# Optimum modified depth for fastest cyclic etching

A cyclic etch of HfO₂ converts a depth $x$ of oxide into fluoride, removes the fluoride, and starts again. If the conversion obeys $x^2+Ax=Bt$ and every cycle carries a fixed overhead $t_0$, the mean etch rate is greatest at

$$x^*=\sqrt{Bt_0},\qquad t^*=t_0+A\sqrt{\frac{t_0}{B}} .$$

The depth $x^*$ does not contain $A$; the modification time $t^*$ does. The derivation starts from the fluxes that give the growth law.

## Premises and conventions

**Depth.** $x$ is the depth of oxide converted in one cycle, measured in the original oxide. The fluoride formed from it has thickness $\beta x$, with a constant ratio $\beta$.

**Cycle.** The wafer stays in the fluorination zone for a time $t$. All other parts of the cycle (transfers, purges and removal) take a total time $t_0$, which depends on neither $t$ nor $x$. Conversion takes place in the fluorination zone alone.

**Removal.** The removal step takes away the whole fluoride layer and no unconverted oxide. Each modification therefore starts from $x=0$, and each cycle etches the depth $x$.

**Geometry.** The surface is flat, and the oxide film is thicker than the total depth etched.

**Chemistry.** The model reaction is

$$\mathrm{HfO_2+4\,HF\rightarrow HfF_4+2\,H_2O}.$$

Let $N$ be the number of HF molecules consumed per unit volume of oxide. By this reaction it is four times the number density of Hf in the oxide. The water formed leaves without hindering the reaction.

**Transport.** HF crosses the fluoride by diffusion with constant diffusivity $D$. The amount of HF stored in the layer is neglected, so the same flux $J$ passes through the outer surface, the layer and the reacting interface. The gas supply is constant during the modification.

## Growth law

Let $C^*$ be the HF concentration in the fluoride that would be in equilibrium with the gas. Let $C_s$ be the concentration just inside the outer surface and $C_i$ the concentration at the interface with the oxide. With a surface transfer coefficient $h$ and a first-order interface rate constant $k$, both constant, the three fluxes are

$$J=h(C^*-C_s),\qquad J=D\,\frac{C_s-C_i}{\beta x},\qquad J=kC_i .$$

The second expression is Fick's law for a linear concentration profile, which follows from constant $D$ and a flux that is uniform across the layer.

Solving each equation for its concentration difference gives

$$C^*-C_s=\frac{J}{h},\qquad C_s-C_i=\frac{J\beta x}{D},\qquad C_i=\frac{J}{k}.$$

The sum of the left-hand sides is $C^*$. Hence

$$J=\frac{C^*}{\dfrac1h+\dfrac1k+\dfrac{\beta x}{D}} .$$

Converting a further depth $dx$ consumes $N\,dx$ molecules per unit area, so $N\,dx/dt=J$. Multiplying the numerator and denominator of $J/N$ by $2D/\beta$ gives

$$\frac{dx}{dt}=\frac{B}{2x+A},$$

with

$$A=\frac{2D}{\beta}\left(\frac1h+\frac1k\right),\qquad B=\frac{2DC^*}{\beta N}.$$

Here $A$ is a length and $B$ is a length squared per time. Separating the variables and integrating from $x=0$ at $t=0$,

$$\int_0^x(2x'+A)\,dx'=B\int_0^t dt'
\quad\Longrightarrow\quad
x^2+Ax=Bt .$$

Since $dx/dt>0$, each modification time corresponds to one depth. The rate can therefore be maximised over $x$ instead of $t$.

## Mean etch rate

After $n$ complete cycles the etched depth is $nx$ and the elapsed time is $n(t+t_0)$. The number of cycles cancels, and the mean rate is

$$R=\frac{x}{t+t_0}.$$

Substituting $t=(x^2+Ax)/B$ gives

$$R(x)=\frac{Bx}{x^2+Ax+Bt_0}.$$

Its reciprocal is the time spent per unit etched depth:

$$\frac1R=\frac{x}{B}+\frac{A}{B}+\frac{t_0}{x}.$$

The three terms have separate origins:

- $x/B$ is the cost of diffusion through the fluoride. It grows with the depth per cycle.
- $A/B$ is the cost of surface transfer and interface reaction. It is the same for every depth.
- $t_0/x$ is the overhead shared over the depth removed. It falls as the depth per cycle grows.

## Finding the maximum

The two terms that vary with $x$ can be written as a constant plus a square:

$$\frac{x}{B}+\frac{t_0}{x}
=2\sqrt{\frac{t_0}{B}}+\frac{\left(x-\sqrt{Bt_0}\right)^2}{Bx}.$$

Expanding the square confirms this. It contributes $x/B+t_0/x-2\sqrt{Bt_0}/B$, and $\sqrt{Bt_0}/B=\sqrt{t_0/B}$. Therefore

$$\frac1R=\frac{A}{B}+2\sqrt{\frac{t_0}{B}}
+\frac{\left(x-\sqrt{Bt_0}\right)^2}{Bx}.$$

For $x>0$ the last term is never negative, and it vanishes at one depth:

$$\boxed{x^*=\sqrt{Bt_0}}$$

This is the global maximum of $R$ over all positive depths. The greatest mean rate is

$$R_{\max}=\frac{B}{A+2\sqrt{Bt_0}} .$$

## Modification time at the optimum

Inserting $x^*$ into the growth law gives

$$t^*=\frac{(x^*)^2+Ax^*}{B}
=\frac{Bt_0+A\sqrt{Bt_0}}{B},$$

and hence

$$\boxed{t^*=t_0+A\sqrt{\frac{t_0}{B}}}$$

For $A>0$ the modification time is longer than the overhead. In the limit $A\to0$, where diffusion alone sets the growth, the two times are equal.

## What independence of $A$ means

The length $A$ enters $1/R$ through the constant $A/B$. Such a constant changes the value of the maximum but not its position. The statement holds at fixed $B$ and $t_0$, so it matters which physical quantity is varied, with the others held fixed:

- **Changing $h$ or $k$** changes $A$ and leaves $B$ alone. The optimum depth stays put, while $t^*$ and $R_{\max}$ change.
- **Changing $C^*$** changes $B$ and leaves $A$ alone. The optimum depth varies as $\sqrt{C^*}$, and the excess time $t^*-t_0$ varies as $1/\sqrt{C^*}$.
- **Changing $D$** changes $A$ and $B$ by the same factor. Both $x^*$ and $t^*-t_0$ then vary as $\sqrt D$.

The finite optimum itself comes from diffusion. Let $D\to\infty$ with the other constants fixed. Then $A$ and $B$ both diverge, but their ratio $r=B/A$ stays finite, and the mean rate becomes

$$R\to\frac{x}{x/r+t_0}=\frac{r\,x}{x+rt_0}.$$

This expression increases with $x$ for all $x>0$. Without a diffusion cost, a deeper modification gives a faster etch at every depth, in agreement with $x^*\to\infty$.

## A stopping rule

The growth rate at the optimum depth is

$$\left.\frac{dx}{dt}\right|_{x^*}=\frac{B}{2\sqrt{Bt_0}+A}=R_{\max}.$$

The modification should therefore stop when the instantaneous conversion rate has fallen to the greatest mean rate of the cycle. Before that moment, $x<x^*$ and extra modification time raises the mean rate. After it, extra time lowers the mean rate. Both statements follow from the derivative

$$\frac{dR}{dx}=\frac{B\,(Bt_0-x^2)}{(x^2+Ax+Bt_0)^2},$$

which is positive below $x^*$ and negative above it.

## Cost of missing the optimum

Write $x=\lambda x^*$ and $a=A/x^*$. Because $Bt_0=(x^*)^2$, the rate relative to its maximum is

$$\frac{R}{R_{\max}}=\frac{2+a}{\lambda+\lambda^{-1}+a}.$$

Replacing $\lambda$ by $1/\lambda$ leaves this ratio unchanged. Half the optimum depth and twice the optimum depth therefore give the same mean rate.

## Illustration: HfO₂ in a fast spatial reactor

The overhead is 1 s per cycle. The growth parameters are assumed values for a model HfO₂ fluorination: $A$ is 0.8 nm and $B$ is 1.5 nm²/s. The results below belong to this model.

- The optimum depth $x^*=\sqrt{Bt_0}$ is 1.22 nm.
- The modification time $t^*=t_0+A\sqrt{t_0/B}$ is 1.65 s, so a full cycle lasts 2.65 s.
- The greatest mean rate $R_{\max}=B/(A+2\sqrt{Bt_0})$ is 0.462 nm/s.

The growth law gives the following comparison with half and twice the optimum depth:

| Depth per cycle | $x$ (nm) | $t$ (s) | $t+t_0$ (s) | $R$ (nm/s) |
|---|---:|---:|---:|---:|
| $x^*/2$ | 0.612 | 0.577 | 1.58 | 0.388 |
| $x^*$ | 1.22 | 1.65 | 2.65 | 0.462 |
| $2x^*$ | 2.45 | 5.31 | 6.31 | 0.388 |

Both detuned cycles run at 0.841 times the maximum rate.

If slower surface transfer or interface reaction doubles $A$ at the same $B$, the optimum depth remains 1.22 nm. The modification time needed to reach it rises to 2.31 s, and the greatest mean rate falls to 0.370 nm/s.

Doubling $A$ from 0.8 nm to 1.6 nm lowers the mean rate at every depth per cycle but leaves the maximum at the same $x^*$, as the plot of $R(x)$ shows for $B$ fixed at 1.5 nm²/s and $t_0$ at 1 s. On both curves, the rate falls faster when the depth is too small than when it is too large by the same amount.

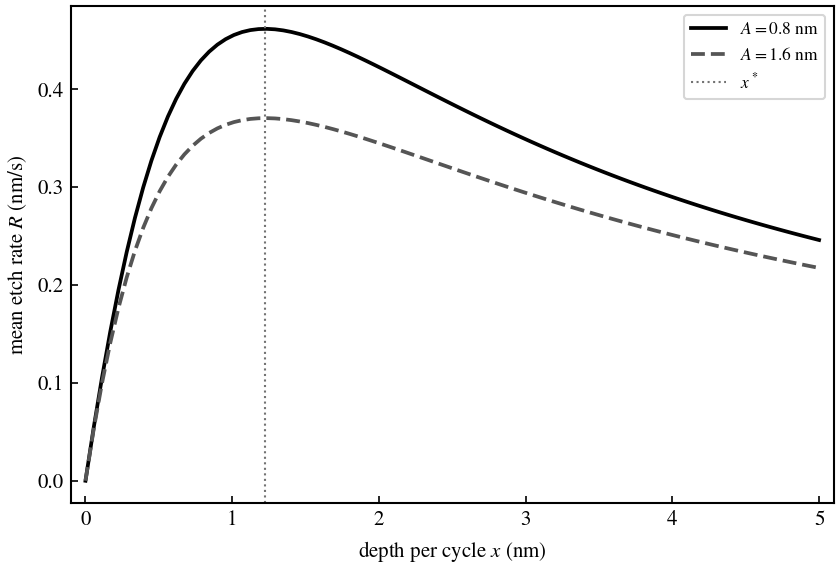

